# Solution key: impact-parameter delocalisation of dipole energy loss

**Question.** A fast electron passes an isotropic dipole oscillator at perpendicular distance $b$. Derive the probability that it excites the oscillator by the energy $\hbar\omega$, find the dependence on $b$ at small and large distance, and evaluate the result for an oxygen K-edge loss of 532 eV at 80 kV.

## 1. Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The derivation rests on these premises:

1. The electron has charge $q=-e$ and moves in vacuum on the straight line $x=y=0$, $z=vt$, at constant speed $v$. Write $\beta=v/c$ and $\gamma=(1-\beta^2)^{-1/2}$.
2. The oscillator is at rest at $(b,0,0)$ with $b>0$. The electron's field is taken as uniform across it, so the coupling is $H'(t)=-\mathbf d\cdot\mathbf E(t)$, where $\mathbf d$ is the dipole operator and $\mathbf E(t)$ the field at $(b,0,0)$.
3. The coupling is weak enough for first-order perturbation theory.
4. The initial state $|0\rangle$ is spherically symmetric. The final states $|m\rangle$ lie at the energy $\hbar\omega>0$ above it and form a complete set under rotations.

The Fourier transform is $\tilde{\mathbf E}(\omega)=\int_{-\infty}^{\infty}\mathbf E(t)\,e^{i\omega t}\,dt$. The modified Bessel functions are defined for $u>0$ by

$$K_n(u)=\int_0^\infty e^{-u\cosh y}\cosh(ny)\,dy .$$

## 2. Excitation probability in terms of the field

First-order perturbation theory gives the final amplitude

$$c_m=-\frac{i}{\hbar}\int_{-\infty}^{\infty}e^{i\omega t}\langle m|H'(t)|0\rangle\,dt=\frac{i}{\hbar}\,\mathbf d_m\cdot\tilde{\mathbf E}(\omega),\qquad \mathbf d_m=\langle m|\mathbf d|0\rangle .$$

The probability is the sum over final states:

$$P=\frac{1}{\hbar^2}\sum_{ij}T_{ij}\,\tilde E_i\tilde E_j^*,\qquad T_{ij}=\sum_m d_{m,i}\,d_{m,j}^* .$$

By premise 4 the tensor $T$ is unchanged by every rotation. A half-turn about a coordinate axis reverses the sign of the off-diagonal elements that couple this axis to the other two, so these elements vanish. Using two different axes removes all off-diagonal elements. Quarter-turns exchange the diagonal elements, so these are equal. With the total strength $S=\sum_m|\mathbf d_m|^2$, which is the trace of $T$,

$$T_{ij}=\frac{S}{3}\,\delta_{ij},\qquad P=\frac{S}{3\hbar^2}\left(|\tilde E_x|^2+|\tilde E_y|^2+|\tilde E_z|^2\right).$$

The field components therefore add in intensity, without a cross term.

## 3. Field of the moving electron

In the electron's rest frame the field is the Coulomb field and there is no magnetic field. A Lorentz transformation gives the oscillator's position in that frame at laboratory time $t$:

$$x'=b,\qquad y'=0,\qquad z'=\gamma(0-vt)=-\gamma vt .$$

On returning to the laboratory frame, the transverse electric field is multiplied by $\gamma$ and the longitudinal field is unchanged. Hence $E_y=0$ and

$$E_x(t)=\frac{q}{4\pi\varepsilon_0}\,\frac{\gamma b}{(b^2+\gamma^2v^2t^2)^{3/2}},\qquad
E_z(t)=-\frac{q}{4\pi\varepsilon_0}\,\frac{\gamma vt}{(b^2+\gamma^2v^2t^2)^{3/2}} .$$

The time scale of this pulse is $b/(\gamma v)$. Set $t=bs/(\gamma v)$ and define

$$u=\frac{\omega b}{\gamma v}.$$

Then $\omega t=us$. Since $E_x$ is even in time and $E_z$ is odd, the cosine survives in the first transform and the sine in the second:

$$\tilde E_x=\frac{q}{4\pi\varepsilon_0\,bv}\,J(u),\qquad J(u)=\int_{-\infty}^{\infty}\frac{\cos us}{(1+s^2)^{3/2}}\,ds,$$

$$\tilde E_z=-\frac{iq}{4\pi\varepsilon_0\,\gamma bv}\,L(u),\qquad L(u)=\int_{-\infty}^{\infty}\frac{s\sin us}{(1+s^2)^{3/2}}\,ds .$$

## 4. The two Fourier integrals

The gamma-function integral gives

$$\frac{1}{(1+s^2)^{3/2}}=\frac{2}{\sqrt\pi}\int_0^\infty\tau^{1/2}e^{-\tau(1+s^2)}\,d\tau .$$

Insert this into $J$. The double integral converges absolutely, because without the cosine it equals $\int_{-\infty}^{\infty}(1+s^2)^{-3/2}ds=2$. The order of integration may thus be exchanged. With the Gaussian integral $\int_{-\infty}^{\infty}e^{-\tau s^2}\cos us\,ds=\sqrt{\pi/\tau}\;e^{-u^2/(4\tau)}$,

$$J(u)=2\int_0^\infty e^{-\tau-u^2/(4\tau)}\,d\tau .$$

Now put $\tau=(u/2)e^{y}$. The exponent becomes $-u\cosh y$, and $d\tau=(u/2)e^y\,dy$. The odd part of $e^y$ integrates to zero, which leaves

$$J(u)=u\int_{-\infty}^{\infty}e^{y}e^{-u\cosh y}\,dy=2u\,K_1(u).$$

Differentiating the original form of $J$ gives $dJ/du=-L$. This is allowed because $|s|/(1+s^2)^{3/2}$ is integrable. Differentiating the $\tau$-form of $J$ and making the same substitution gives

$$L(u)=-\frac{dJ}{du}=u\int_0^\infty\frac{d\tau}{\tau}\,e^{-\tau-u^2/(4\tau)}=u\int_{-\infty}^{\infty}e^{-u\cosh y}\,dy=2u\,K_0(u).$$

A comparison of the two results also yields a relation needed in section 7:

$$\frac{d}{du}\left[uK_1(u)\right]=-uK_0(u).$$

## 5. Result

Since $u/b=\omega/(\gamma v)$, the transformed fields are

$$\tilde E_x=\frac{2q\omega}{4\pi\varepsilon_0\gamma v^2}\,K_1(u),\qquad
\tilde E_z=-\frac{2iq\omega}{4\pi\varepsilon_0\gamma^2v^2}\,K_0(u).$$

Their squared magnitudes, inserted into the probability of section 2 with $q^2=e^2$, give

$$\boxed{P(b)=\frac{S\,e^2\omega^2}{12\pi^2\varepsilon_0^2\hbar^2\gamma^2v^4}\,f(u),\qquad f(u)=K_1^2(u)+\frac{K_0^2(u)}{\gamma^2},\qquad u=\frac{\omega b}{\gamma v}}$$

The $K_1$ term comes from the field perpendicular to the path, and the $K_0$ term from the field along it. Both Bessel functions decrease with $u$, because their integrands do. The probability therefore decreases steadily with distance.

## 6. Small and large distance

**Small $u$.** Dominated convergence applies to the integrals of section 3, with the bounds $(1+s^2)^{-3/2}$ and $|s|(1+s^2)^{-3/2}$. As $u\to0$ it gives $J\to2$ and $L\to0$, so

$$uK_1(u)\to1,\qquad uK_0(u)\to0,\qquad u^2f(u)\to1 .$$

The leading probability is

$$P(b)\simeq\frac{S\,e^2}{12\pi^2\varepsilon_0^2\hbar^2v^2b^2}\qquad(u\to0).$$

It falls as $1/b^2$. At fixed $S$ and $v$, the frequency has cancelled.

**Large $u$.** In the definition of $K_n$, extract $e^{-u}$ and set $y=x/\sqrt u$:

$$\sqrt u\,e^{u}K_n(u)=\int_0^\infty e^{-u[\cosh(x/\sqrt u)-1]}\cosh\!\left(\frac{nx}{\sqrt u}\right)dx .$$

For $u\ge1$ and $n=0,1$ the integrand is at most $e^{-x^2/2}\cosh x$, because $\cosh y-1\ge y^2/2$. This bound is integrable, and the integrand tends to $e^{-x^2/2}$. The right side thus tends to $\sqrt{\pi/2}$ for both functions, and

$$f(u)\simeq\frac{\pi}{2}\left(1+\frac{1}{\gamma^2}\right)\frac{e^{-2u}}{u}\qquad(u\to\infty).$$

The length that governs the exponential decay is $\gamma v/\omega$, the distance at which $u=1$. In terms of this length, the exponential factor is $e^{-2b/(\gamma v/\omega)}$.

## 7. Probability outside a given radius

Let the electron paths be spread evenly over the plane perpendicular to the beam. A ring of radius $b$ then has a weight proportional to $b\,db$, and the contribution from outside a radius is proportional to

$$g(u)=\int_u^\infty x f(x)\,dx .$$

The integral has the closed form

$$g(u)=uK_0(u)K_1(u)-\frac{\beta^2}{2}\,u^2\left[K_1^2(u)-K_0^2(u)\right].$$

To prove it, use $K_0'=-K_1$, which follows from the definition, and $(uK_1)'=-uK_0$ from section 4. The two parts have the derivatives

$$\frac{d}{du}\left[K_0\,uK_1\right]=-u\left(K_1^2+K_0^2\right),$$

$$\frac{d}{du}\left[u^2K_1^2-u^2K_0^2\right]=-2u^2K_0K_1-2uK_0^2+2u^2K_0K_1=-2uK_0^2 .$$

Therefore

$$g'(u)=-u\left[K_1^2+(1-\beta^2)K_0^2\right]=-u f(u),$$

since $1-\beta^2=1/\gamma^2$. The closed form also vanishes as $u\to\infty$ by section 6, which fixes the integration constant.

As $u\to0$, the second part of $g$ tends to $-\beta^2/2$, while the first grows without bound like $K_0(u)$. An inner radius $b_0$ is therefore required for a finite total. Given $b_0$, the median radius $b_{1/2}$ is defined by

$$g\!\left(\frac{\omega b_{1/2}}{\gamma v}\right)=\frac12\,g\!\left(\frac{\omega b_0}{\gamma v}\right).$$

It is unique, because $g$ decreases steadily from $g(\omega b_0/(\gamma v))$ to zero.

## 8. Numerical illustration: oxygen K-edge loss

The K-edge excitation is represented by the model oscillator above with $\hbar\omega=$ 532 eV. An electron accelerated from rest through $V=$ 80 kV has

$$\gamma=1+\frac{eV}{m_ec^2},\qquad v=c\sqrt{1-\frac{1}{\gamma^2}} .$$

This gives $\gamma=$ 1.157 and $v/c=$ 0.5024. The decay length is

$$\frac{\gamma v}{\omega}=\frac{\hbar\gamma v}{\hbar\omega},$$

which equals 0.216 nm.

The strength $S$ cancels from probability ratios. With $b_1=$ 0.05 nm as the reference distance, the boxed result gives:

| $b$ (nm) | $u$ | $P(b)/P(b_1)$ | $(b_1/b)^2$ |
|---:|---:|---:|---:|
| 0.05 | 0.232 | 1 | 1 |
| 0.1 | 0.464 | 0.219 | 0.250 |
| 0.2 | 0.928 | 0.0340 | 0.0625 |
| 0.5 | 2.32 | 7.05 × 10⁻⁴ | 0.0100 |

In each row below the first, the probability ratio is smaller than the inverse-square ratio.

The probability follows the inverse-square law close to the oscillator, then falls away from it and approaches the exponential limit beyond the decay length $\gamma v/\omega=$ 0.216 nm. The curves show $P(b)/P(b_1)$ for the 532 eV loss at 80 kV, together with the two limits of section 6, all divided by the full $P(b_1)$ at $b_1=$ 0.05 nm.

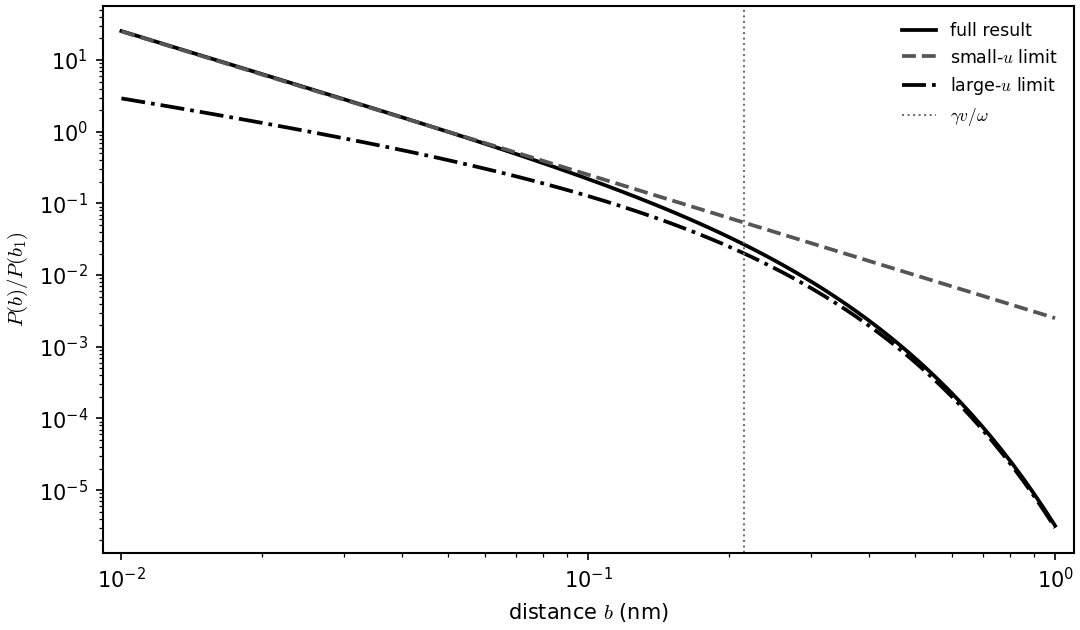

For the ring-weighted measure, take an assumed inner radius $b_0=$ 0.02 nm. Solving the median condition gives $u_{1/2}=$ 0.299 and

$$b_{1/2}=u_{1/2}\,\frac{\gamma v}{\omega},$$

or **0.0645 nm**. In this model, half of the excitation from paths beyond $b_0$ comes from paths farther than $b_{1/2}$ from the oscillator. The fraction from paths beyond 0.2 nm is 0.114.